# Determinant with a zero mode removed

## Statement

**Premises and conventions.** Let $T>0$, and let $V(t)$ be real and continuous on $[0,T]$, with the dimension of an inverse time squared. The operators

$$L=-\frac{d^2}{dt^2}+V(t),\qquad L_0=-\frac{d^2}{dt^2}$$

act on functions that obey the Dirichlet conditions $y(0)=y(T)=0$. The eigenvalues of $L$, in ascending order, are $\lambda_1,\lambda_2,\dots$, and its real normalised eigenfunctions are $e_k(t)$. The eigenvalues of $L_0$ are $\mu_k=(k\pi/T)^2$. A dot denotes $d/dt$. A prime on a determinant denotes the omission of a vanishing eigenvalue.

The ratio of determinants is defined by cutting off both spectra at the same index:

$$D=\frac{\det L}{\det L_0}=\lim_{N\to\infty}\prod_{k=1}^{N}\frac{\lambda_k}{\mu_k}.\tag{1}$$

Suppose that the $n$-th eigenvalue vanishes, $\lambda_n=0$. A real eigenfunction $y_0$ belonging to it, with any normalisation, is called the zero mode. Then $D=0$, and the reduced ratio is defined by

$$D'=\frac{\det' L}{\det L_0}=\lim_{N\to\infty}P_N,\qquad P_N=\frac{1}{\mu_n}\prod_{\substack{k=1\\ k\ne n}}^{N}\frac{\lambda_k}{\mu_k}.\tag{2}$$

The denominator keeps all its factors, $\mu_n$ included. It has one factor more than the numerator, so $D'$ has the dimension of a time squared.

**Theorem.** The limit (2) exists, is different from zero, and equals

$$\boxed{\;\frac{\det' L}{\det L_0}=-\frac{\displaystyle\int_0^T y_0(t)^2\,dt}{T\,\dot y_0(0)\,\dot y_0(T)}\;}\tag{3}$$

Its sign is $(-1)^{n-1}$. The right side is unchanged when $y_0$ is multiplied by a constant, and it is evaluated from the zero mode without computing any other eigenvalue.

**Oscillator at its caustics.** For constant $V=-\omega^2$ with $\omega>0$, a zero mode exists when $\omega T=n\pi$ with $n=1,2,\dots$, and then

$$D'=\frac{(-1)^{n-1}}{2\omega^2}=(-1)^{n-1}\frac{T^2}{2n^2\pi^2}.\tag{4}$$

**Propagator at a caustic.** Consider a particle of mass $m$ with the action $S=\frac m2\int_0^T(\dot x^2+Vx^2)\,dt$, so that $-V(t)$ is the squared frequency of its potential well. Let $\lambda_n=0$, and let $c(t)$ solve $\ddot c=Vc$ with $c(0)=1$ and $\dot c(0)=0$. With the path measure defined in (17) below, the propagator from $x_a$ at time $0$ to $x_b$ at time $T$ is

$$K(x_b,x_a)=e^{-in\pi/2}\,|\rho|^{1/2}\exp\!\left[\frac{im\rho\,\dot c(T)\,x_a^2}{2\hbar}\right]\delta(x_b-\rho x_a),\qquad \rho=\frac{\dot y_0(0)}{\dot y_0(T)}.\tag{5}$$

## Proof of the theorem

### 1. The spectrum and the convergence of the products

The premises make the eigenvalue problem a regular Sturm–Liouville problem. Its eigenvalues are therefore real and simple and tend to $+\infty$. By Sturm's oscillation theorem, $e_k$ has $k-1$ zeros inside the interval. A solution of a linear second-order equation that vanishes together with its slope at one point vanishes identically. An eigenfunction thus has a nonzero slope at each of its zeros, the two end points included, and the denominator in (3) does not vanish.

Let $B=\max|V(t)|$. By the min–max principle, $\lambda_k$ is the minimum, over $k$-dimensional spaces of functions obeying the boundary conditions, of the largest value that the quotient

$$\frac{\int_0^T(\dot y^2+Vy^2)\,dt}{\int_0^T y^2\,dt}$$

takes in the space. The term with $V$ changes this quotient by at most $B$ for every $y$. Comparison with $V=0$ gives

$$|\lambda_k-\mu_k|\le B.\tag{6}$$

An infinite product $\prod(1+z_k)$ with $\sum|z_k|<\infty$ converges, and its value is nonzero unless one of its factors is zero. Here $|\lambda_k/\mu_k-1|\le B/\mu_k$, and $\sum 1/\mu_k$ converges because $\mu_k$ grows as $k^2$. The limits (1) and (2) therefore exist. Since the eigenvalues are simple, no factor in (2) vanishes, and $D'\ne0$.

For complex $\lambda$ define the determinant ratio of the shifted operator $L-\lambda$,

$$G(\lambda)=\prod_{k=1}^{\infty}\frac{\lambda_k-\lambda}{\mu_k}.\tag{7}$$

The $k$-th factor differs from 1 by at most $(B+|\lambda|)/\mu_k$. The product thus converges uniformly on bounded sets of $\lambda$, and $G$ is an entire function with a simple zero at each $\lambda_k$ and no other zeros. Steps 2 to 4 express $G$ through the solution of an initial-value problem.

### 2. The initial-value solution and its growth

Let $u(t,\lambda)$ be the solution of

$$\ddot u=(V-\lambda)\,u,\qquad u(0,\lambda)=0,\qquad \dot u(0,\lambda)=1,\tag{8}$$

and put $F(\lambda)=u(T,\lambda)$. Every solution of the differential equation that vanishes at $t=0$ is a multiple of $u$. Hence the zeros of $F$ are the Dirichlet eigenvalues of $L$.

Write $\lambda=-\kappa^2$ with $\operatorname{Re}\kappa\ge0$. For $V=0$ the solution of (8) is $s(t)=\sinh(\kappa t)/\kappa$, and we put $F_0(\lambda)=s(T)$. The power series of $s$ contains even powers of $\kappa$ alone, so $s$ is entire in $\lambda$. Variation of constants turns (8) into the Volterra equation

$$u(t,\lambda)=s(t)+\int_0^t s(t-\tau)\,V(\tau)\,u(\tau,\lambda)\,d\tau.\tag{9}$$

The definition of $s$ gives $|s(t)|\le e^{t\operatorname{Re}\kappa}/|\kappa|$. The representation $s(t)=\int_0^t\cosh(\kappa\tau)\,d\tau$ gives $|s(t)|\le Te^{t\operatorname{Re}\kappa}$. Together they read

$$|s(t)|\le\sigma\,e^{t\operatorname{Re}\kappa},\qquad \sigma=\min\left(T,\frac1{|\kappa|}\right).$$

Solve (9) by iteration: $u=\sum_{j\ge0}u_j$, where $u_0=s$ and $u_{j+1}$ is the integral in (9) with $u_j$ in place of $u$. In each iteration the exponentials of the two bounds combine to $e^{t\operatorname{Re}\kappa}$, and the remaining power of $\tau$ is integrated. By induction,

$$|u_j(t)|\le\sigma\,e^{t\operatorname{Re}\kappa}\,\frac{(\sigma Bt)^j}{j!}.$$

The series converges uniformly on bounded sets of $\lambda$ and each term is entire, so $F$ is entire. Summing the bounds from $j=0$ and from $j=1$, respectively, gives

$$|F(\lambda)|\le T\,e^{BT^2}e^{T|\lambda|^{1/2}},\qquad |F(\lambda)-F_0(\lambda)|\le\sigma\,e^{T\operatorname{Re}\kappa}\left(e^{\sigma BT}-1\right).\tag{10}$$

The first inequality shows that the order of the entire function $F$ is at most $1/2$. In the second take $\kappa$ real and larger than $1/T$, so that $\sigma=1/\kappa$, and divide by $F_0=\sinh(\kappa T)/\kappa$. The result is

$$\left|\frac{F}{F_0}-1\right|\le\frac{2\left(e^{BT/\kappa}-1\right)}{1-e^{-2\kappa T}}\longrightarrow0\qquad(\kappa\to\infty).\tag{11}$$

### 3. The slope of $F$ at an eigenvalue

Let $v=\partial u/\partial\lambda$. The solution of a linear differential equation whose coefficients depend analytically on a parameter may be differentiated with respect to that parameter. The initial data in (8) do not depend on $\lambda$, so

$$\ddot v=(V-\lambda)\,v-u,\qquad v(0,\lambda)=\dot v(0,\lambda)=0.$$

In the derivative of the combination $\dot u v-u\dot v$ the terms $\dot u\dot v$ cancel, and so do the terms containing $V-\lambda$:

$$\frac{d}{dt}\left(\dot u v-u\dot v\right)=\ddot u\,v-u\,\ddot v=(V-\lambda)uv-u\left[(V-\lambda)v-u\right]=u^2.$$

The combination vanishes at $t=0$. Integration over the interval therefore gives, for every $\lambda$,

$$\int_0^T u^2\,dt=\dot u(T,\lambda)\,v(T,\lambda)-u(T,\lambda)\,\dot v(T,\lambda).\tag{12}$$

At an eigenvalue $u(T,\lambda_k)=0$, and the last term drops out. Since $v(T,\lambda)=dF/d\lambda$,

$$\left.\frac{dF}{d\lambda}\right|_{\lambda_k}=\frac{\int_0^T u(t,\lambda_k)^2\,dt}{\dot u(T,\lambda_k)}.\tag{13}$$

For real $\lambda_k$ the function $u$ is real and not identically zero, so the numerator is positive. The denominator is nonzero by step 1. Every zero of $F$ is therefore simple.

### 4. Identification of $F$ with the product

Hadamard's factorisation theorem states that an entire function of order less than 1 is a constant times a power of its argument times the product of the factors $1-\lambda/\lambda_k$ over its nonzero zeros, counted with multiplicity. By steps 2 and 3,

$$F(\lambda)=C_1\,\lambda^p\prod_{\lambda_k\ne0}\left(1-\frac{\lambda}{\lambda_k}\right),\qquad C_1\neq0,$$

where $p=1$ if $L$ has a zero mode and $p=0$ otherwise. The function $G$ has the same form. To see this, write each factor of (7) with $\lambda_k\ne0$ as $(\lambda_k/\mu_k)(1-\lambda/\lambda_k)$ and collect the ratios $\lambda_k/\mu_k$ into their convergent, nonzero product. A factor with $\lambda_n=0$ is $-\lambda/\mu_n$ and supplies the power of $\lambda$. It follows that $F=CG$ with a constant $C$.

The constant is fixed at $\lambda=-\kappa^2$ with real $\kappa\to\infty$. Euler's product for the hyperbolic sine gives the function (7) for $V=0$:

$$G_0(\lambda)=\prod_{k=1}^\infty\left(1+\frac{\kappa^2T^2}{k^2\pi^2}\right)=\frac{\sinh\kappa T}{\kappa T}=\frac{F_0(\lambda)}{T}.$$

Dividing (7) by this product factor by factor gives

$$\frac{G}{G_0}=\prod_{k=1}^\infty\left(1+\frac{\lambda_k-\mu_k}{\mu_k+\kappa^2}\right).$$

The terms $1/(\mu_k+\kappa^2)$ decrease with $k$, so their sum is bounded by an integral:

$$\sum_{k=1}^\infty\frac1{\mu_k+\kappa^2}\le\int_0^\infty\frac{dk}{(k\pi/T)^2+\kappa^2}=\frac{T}{2\kappa}.$$

The inequality $\left|\prod(1+z_k)-1\right|\le\exp\left(\sum|z_k|\right)-1$ and the bound (6) then give $|G/G_0-1|\le e^{BT/2\kappa}-1$, which tends to zero. In the identity $F/F_0=(C/T)\,G/G_0$ the left side tends to 1 by (11), and the right side tends to $C/T$. Hence $C=T$, and

$$\prod_{k=1}^\infty\frac{\lambda_k-\lambda}{\mu_k}=\frac{u(T,\lambda)}{T}\tag{14}$$

for every complex $\lambda$. At $\lambda=0$ this is the Gelfand–Yaglom formula $D=u(T,0)/T$.

### 5. Removal of the zero eigenvalue

Now let $\lambda_n=0$. Separating the $n$-th factor in (14) gives

$$\frac{F(\lambda)}{T}=-\lambda\cdot\frac1{\mu_n}\prod_{k\ne n}\frac{\lambda_k-\lambda}{\mu_k}.$$

The expression that multiplies $-\lambda$ converges uniformly near $\lambda=0$. It is therefore continuous there, and its value at $\lambda=0$ is $D'$ by (2). Divide by $-\lambda$, let $\lambda\to0$, and use $F(0)=0$:

$$D'=-\frac1T\left.\frac{dF}{d\lambda}\right|_{\lambda=0}.\tag{15}$$

The zero mode solves the differential equation in (8) with $\lambda=0$ and vanishes at $t=0$. Matching the initial slope gives $u(t,0)=y_0(t)/\dot y_0(0)$. Inserted into (13), this yields

$$\left.\frac{dF}{d\lambda}\right|_{\lambda=0}=\frac{\int_0^Ty_0^2\,dt}{\dot y_0(0)^2}\cdot\frac{\dot y_0(0)}{\dot y_0(T)}=\frac{\int_0^Ty_0^2\,dt}{\dot y_0(0)\,\dot y_0(T)}.$$

Substitution into (15) gives (3).

### 6. The sign

Choose $y_0$ with $\dot y_0(0)>0$. As the $n$-th eigenfunction it has $n-1$ interior zeros, and it changes sign at each because its slope there is nonzero. Between the last interior zero and $T$ its sign is therefore $(-1)^{n-1}$. It returns to zero at $T$ with a slope of the opposite sign, $(-1)^n$. The integral in (3) is positive, so the right side of (3) has the sign $-(-1)^n=(-1)^{n-1}$.

The definition (2) gives the same sign, since the $n-1$ eigenvalues below $\lambda_n=0$ are negative and all the other factors are positive. This completes the proof.

## The oscillator at $\omega T=n\pi$

For $V=-\omega^2$ the eigenfunctions of $L$ are those of $L_0$, and $\lambda_k=\mu_k-\omega^2$. The $n$-th eigenvalue vanishes when $\omega T=n\pi$. The zero mode is $y_0=\sin\omega t$, for which

$$\int_0^Ty_0^2\,dt=\frac T2,\qquad \dot y_0(0)=\omega,\qquad \dot y_0(T)=(-1)^n\omega.$$

Formula (3) gives $D'=-(T/2)/[T(-1)^n\omega^2]$, which is (4).

Because the spectrum is known here, (4) can also be obtained directly from the definition (2). Each ratio is $\lambda_k/\mu_k=(k-n)(k+n)/k^2$. For $N\ge n$, with $k$ running from 1 to $N$ and $k=n$ omitted,

$$\prod(k-n)=(-1)^{n-1}(n-1)!\,(N-n)!,\qquad \prod(k+n)=\frac{(N+n)!}{2n\cdot n!},\qquad \prod k^2=\frac{(N!)^2}{n^2}.$$

Combining the three products and using $\mu_n=\omega^2$ gives

$$P_N=\frac{(-1)^{n-1}}{2\omega^2}\,\frac{(N-n)!\,(N+n)!}{(N!)^2}=\frac{(-1)^{n-1}}{2\omega^2}\prod_{j=1}^n\frac{N+j}{N-n+j}.\tag{16}$$

The last product has a fixed number of factors, each of which tends to 1 as $N\to\infty$. The limit is again (4).

For a general frequency, (14) gives $D=\sin(\omega T)/(\omega T)$. This ratio changes sign at each value $\omega T=n\pi$, where one more eigenvalue becomes negative. Dividing by the eigenvalue that passes through zero and applying l'Hôpital's rule gives

$$\lim_{\omega\to n\pi/T}\frac{\sin(\omega T)/(\omega T)}{(n\pi/T)^2-\omega^2}=(-1)^{n-1}\frac{T^2}{2n^2\pi^2}.$$

Thus $D'$ is the slope with which $D$ crosses zero, when $D$ is regarded as a function of $\lambda_n$.

## The propagator at a caustic

### Focusing of the classical paths

The action $S=\frac m2\int_0^T(\dot x^2+Vx^2)\,dt$ has the equation of motion $\ddot x=Vx$. The solution with initial position $x_a$ and initial velocity $w$ is $x(t)=x_a\,c(t)+w\,u(t,0)$. If $\lambda_n=0$, then $u(T,0)=0$, and all these paths arrive at the same point $x_a\,c(T)$, whatever their initial velocity. Such a focusing time is called a caustic. It is the $n$-th caustic after $t=0$, because $u(t,0)$ has $n-1$ zeros inside the interval.

The Wronskian $c\dot u-\dot c u$ is constant and equals 1 at $t=0$. Evaluating it at $T$ gives

$$c(T)=\frac1{\dot u(T,0)}=\frac{\dot y_0(0)}{\dot y_0(T)}=\rho.$$

The focus therefore lies at $\rho x_a$. Write $\Delta=x_b-\rho x_a$ for the distance of the end point from it.

### The measure

Expand a path about a reference path $r(t)$ that has the prescribed end points:

$$x(t)=r(t)+\sum_{k=1}^Nq_k\,e_k(t),\qquad r(t)=x_a\,c(t)+\Delta\,\frac tT.$$

We define the path integral by

$$K=\sqrt{\frac{m}{2\pi i\hbar T}}\;\lim_{N\to\infty}\int\prod_{k=1}^N\left(\sqrt{\frac{m\mu_k}{2\pi i\hbar}}\;dq_k\right)e^{iS/\hbar},\tag{17}$$

with $\sqrt i=e^{i\pi/4}$. Each oscillatory integral is the limit of the integral with a vanishing Gaussian damping factor, and the result is read as a distribution in the end points. For $V=0$ the reference path is the straight line, each mode integral equals 1, and (17) reduces to the free propagator. This fixes the weights.

The eigenfunctions are orthonormal and vanish at both ends, so the action becomes

$$S=S[r]+m\sum_{k=1}^NJ_kq_k+\frac m2\sum_{k=1}^N\lambda_kq_k^2,\qquad J_k=\int_0^T(\dot r\,\dot e_k+Vr\,e_k)\,dt.\tag{18}$$

For $k=n$, integrate by parts so that both derivatives act on $e_n$. Since $Le_n=0$, the boundary term remains:

$$J_n=x_b\,\dot e_n(T)-x_a\,\dot e_n(0)=\dot e_n(T)\,\Delta.\tag{19}$$

When $\Delta=0$, the reference path solves the equation of motion. Integrating by parts so that both derivatives act on $r$ then shows that every $J_k$ vanishes. The same integration by parts gives $S[r]=\frac m2\left[r\dot r\right]_0^T=\frac m2\rho\,\dot c(T)\,x_a^2$ at $\Delta=0$.

### The mode integrals

For $k\ne n$, completing the square leaves a Fresnel integral:

$$\sqrt{\frac{m\mu_k}{2\pi i\hbar}}\int dq\;e^{\frac{im}{\hbar}\left(J_kq+\frac12\lambda_kq^2\right)}=\sqrt{\frac{\mu_k}{|\lambda_k|}}\;e^{-imJ_k^2/2\hbar\lambda_k}\times\begin{cases}1,&\lambda_k>0,\\ -i,&\lambda_k<0.\end{cases}$$

The $n-1$ negative eigenvalues together contribute the phase $(-i)^{n-1}$.

The amplitude $q_n$ of the zero mode enters (18) linearly. By (19), its integral is a delta function:

$$\sqrt{\frac{m\mu_n}{2\pi i\hbar}}\int dq\;e^{imJ_nq/\hbar}=\sqrt{\frac{m\mu_n}{2\pi i\hbar}}\;\frac{2\pi\hbar}{m\,|\dot e_n(T)|}\,\delta(\Delta).$$

At finite $N$ the other factors are smooth functions of $\Delta$, so the delta function allows $\Delta=0$ to be set in them. This removes all the exponentials containing $J_k^2$. The factor $\sqrt{\mu_n}$ and the factors $\sqrt{\mu_k/|\lambda_k|}$ combine to $|P_N|^{-1/2}$, which tends to $|D'|^{-1/2}$. The remaining constants, with the prefactor of (17), give

$$\frac{m}{2\pi i\hbar\sqrt T}\cdot\frac{2\pi\hbar}{m}=\frac{-i}{\sqrt T}.$$

The total phase is $(-i)^n=e^{-in\pi/2}$, and

$$K=e^{-in\pi/2}\,A\;e^{im\rho\,\dot c(T)x_a^2/2\hbar}\,\delta(x_b-\rho x_a),\qquad A=\frac1{\sqrt{T|D'|}\;|\dot e_n(T)|}.\tag{20}$$

For the normalised zero mode the theorem reads $T|D'|=1/|\dot e_n(0)\,\dot e_n(T)|$. Hence $A=|\dot e_n(0)/\dot e_n(T)|^{1/2}=|\rho|^{1/2}$, which proves (5).

### Two consequences

Integrating (5) against an initial wave function $\psi_0$ gives

$$\psi_T(x)=e^{-in\pi/2}\,|\rho|^{-1/2}\,e^{im\dot c(T)x^2/2\hbar\rho}\,\psi_0(x/\rho).$$

The substitution $x=\rho x_a$ shows that $\int|\psi_T|^2dx=\int|\psi_0|^2dx_a$. With a general amplitude $A$ in (20) the two norms would differ by the factor $A^2/|\rho|$. The magnitude of $D'$ given by (3) is thus the one that conserves probability.

For the oscillator of constant frequency, $c(t)=\cos\omega t$, so that $\rho=(-1)^n$ and $\dot c(T)=0$. Then

$$K=e^{-in\pi/2}\,\delta\!\left(x_b-(-1)^nx_a\right).$$

The energy levels $\hbar\omega(j+\tfrac12)$, with $j=0,1,\dots$, give the same result. In the time $T=n\pi/\omega$ the $j$-th eigenstate acquires the factor $e^{-i(j+1/2)n\pi}=e^{-in\pi/2}(-1)^{jn}$. Its parity is $(-1)^j$, so the evolution operator is $e^{-in\pi/2}$ times the $n$-th power of the reflection $x\to-x$.

## A modulated well with the same caustics

A potential with a prescribed zero mode is obtained from $V=\ddot y_0/y_0$, provided this quotient is continuous. Take $\omega T=n\pi$, a dimensionless parameter $\beta>0$, and

$$y_0(t)=\sin(\omega t)\,e^{\beta\cos\omega t}.\tag{21}$$

With $\theta=\omega t$, the derivatives are

$$\dot y_0=\omega\left(\cos\theta-\beta\sin^2\theta\right)e^{\beta\cos\theta},\qquad \ddot y_0=-\omega^2\left(1+3\beta\cos\theta-\beta^2\sin^2\theta\right)y_0.$$

The function (21) is therefore a zero mode for

$$V(t)=-\omega^2\left[1-\frac{\beta^2}{2}+3\beta\cos\omega t+\frac{\beta^2}{2}\cos2\omega t\right].\tag{22}$$

It has $n-1$ interior zeros, so it is the $n$-th eigenfunction, and $\omega T=n\pi$ is the $n$-th caustic for every $\beta$.

Poisson's integral for the modified Bessel function $I_1$ is $\int_0^\pi\sin^2\theta\,e^{z\cos\theta}d\theta=\pi I_1(z)/z$. The integrand is even and has period $2\pi$, so each of the $n$ intervals of length $\pi$ in $\theta$ contributes equally. This gives

$$\int_0^Ty_0^2\,dt=T\,\frac{I_1(2\beta)}{2\beta},\qquad \dot y_0(0)=\omega e^{\beta},\qquad \dot y_0(T)=(-1)^n\omega\,e^{(-1)^n\beta}.$$

Formula (3) now yields

$$D'=\frac{(-1)^{n-1}}{\omega^2}\,\frac{I_1(2\beta)}{2\beta}\times\begin{cases}1,&n\text{ odd},\\ e^{-2\beta},&n\text{ even}.\end{cases}\tag{23}$$

The same end slopes give $\rho=-e^{2\beta}$ for odd $n$ and $\rho=1$ for even $n$. Since $I_1(z)/z\to\tfrac12$ as $z\to0$, the result (23) reduces to (4) when the modulation is removed.

## Numerical illustration

The model system is a carrier in a gate-defined parabolic well in a semiconductor, with the curvature of the well varied in time according to (22). The duration is $T$ = 1 ps, and the modulation parameter has the assumed value $\beta$ = 0.25. The frequency is set to $\omega=n\pi/T$ for the first four caustics. The effective mass of the carrier does not enter $D'$ or $\rho$.

For comparison with (23), the definition (2) is evaluated from the eigenvalues. In the basis $\sqrt{2/T}\,\sin(k\pi t/T)$, the function $\cos(l\pi t/T)$ with integer $l\ge1$ has the matrix elements $\tfrac12(\delta_{|j-k|,l}-\delta_{j+k,l})$. The dimensionless operator $(T/\pi)^2L$ therefore has the matrix

$$H_{jk}=(k^2-b^2)\,\delta_{jk}-\frac{3\beta n^2}{2}\left(\delta_{|j-k|,n}-\delta_{j+k,n}\right)-\frac{\beta^2n^2}{4}\left(\delta_{|j-k|,2n}-\delta_{j+k,2n}\right),\tag{24}$$

where $b^2=n^2(1-\beta^2/2)$. This matrix is diagonalised with 40 basis functions. In each of the four cases its $n$-th eigenvalue is smaller in magnitude than 1 × 10⁻⁸, and the $n-1$ eigenvalues below it are negative. The lowest 20 eigenvalues, multiplied by $(\pi/T)^2$ and with the $n$-th omitted, give $P_{20}$.

An estimate $E$ of the infinite product is defined by replacing each eigenvalue of $H$ with $k>20$ by the diagonal element $k^2-b^2$. The product formula for the gamma function then gives

$$E=P_{20}\prod_{k=21}^\infty\left(1-\frac{b^2}{k^2}\right)=P_{20}\,\frac{\Gamma(21)^2}{\Gamma(21-b)\,\Gamma(21+b)}.\tag{25}$$

| $n$ | $\omega$ (ps⁻¹) | Unmodulated $D'$ from (4) (ps²) | Modulated $D'$ from (23) (ps²) | $P_{20}$ (ps²) | $E$ from (25) (ps²) |
|---|---|---|---|---|---|
| 1 | 3.142 | 0.050661 | 0.052260 | 0.054790 | 0.052260 |
| 2 | 6.283 | −0.012665 | −0.0079244 | −0.0095752 | −0.0079240 |
| 3 | 9.425 | 0.0056290 | 0.0058067 | 0.0088950 | 0.0058054 |
| 4 | 12.57 | −0.0031663 | −0.0019811 | −0.0042359 | −0.0019797 |

The signs alternate as $(-1)^{n-1}$. In all four rows the estimate $E$, built from the spectrum, agrees to better than one part in a thousand with the value (23), built from the zero mode. The factors beyond $k=20$ matter for this agreement: at $n=4$ the truncated product $P_{20}$ is 2.14 times the full value.

The plot below shows $|D'|$ from (23) on a logarithmic scale against $\beta$ for the first four caustics, with $T$ = 1 ps held fixed; the points at $\beta$ = 0.25 are the magnitudes of the estimates $E$ and lie on the curves. Each curve starts from the magnitude of the unmodulated value (4) as $\beta\to0$. Although the modulation leaves the caustics in place, it raises $|D'|$ for odd $n$ and lowers it for even $n$, where the end slopes of the zero mode supply the factor $e^{-2\beta}$.

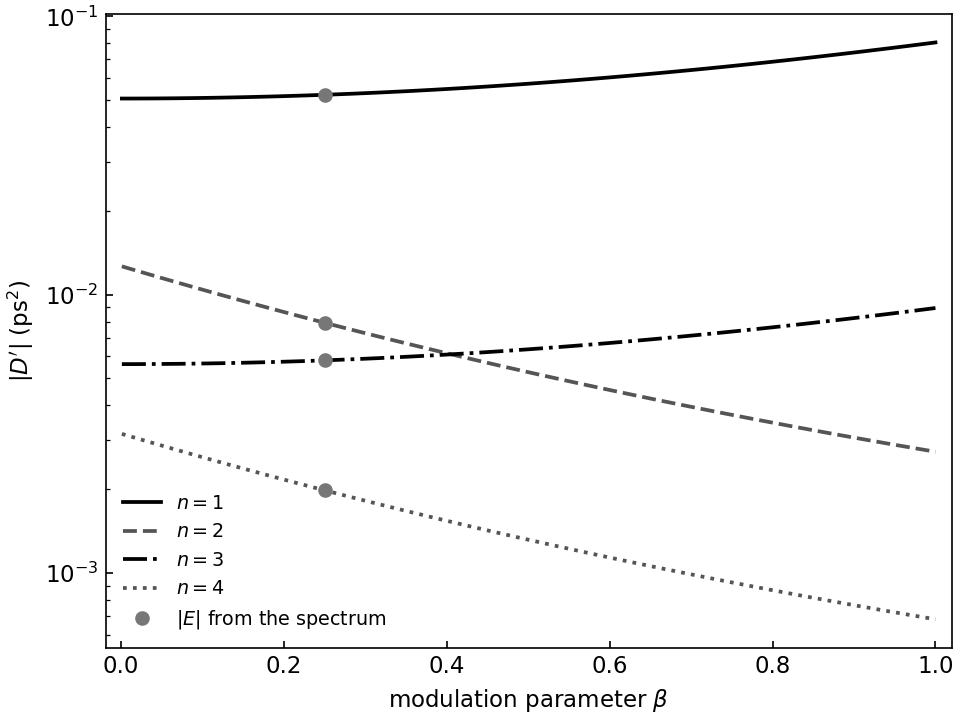

At the third caustic the two negative eigenvalues are $\lambda_1$ = −104 ps⁻² and $\lambda_2$ = −31.6 ps⁻². Their product is positive, and so is $D'$. The two negative modes, the zero mode and the prefactor of (17) give the propagator the constant phase $e^{-3\pi i/2}=i$. The classical paths from $x_a$ meet at $\rho x_a$ with $\rho$ = −1.649, so the probability density of the model is reflected and stretched by the factor 1.649. Inserting the estimate $E$ for $D'$ in (20) gives the amplitude $A$ = 1.2842, and the theorem gives $A=|\rho|^{1/2}=e^{\beta}$ = 1.2840.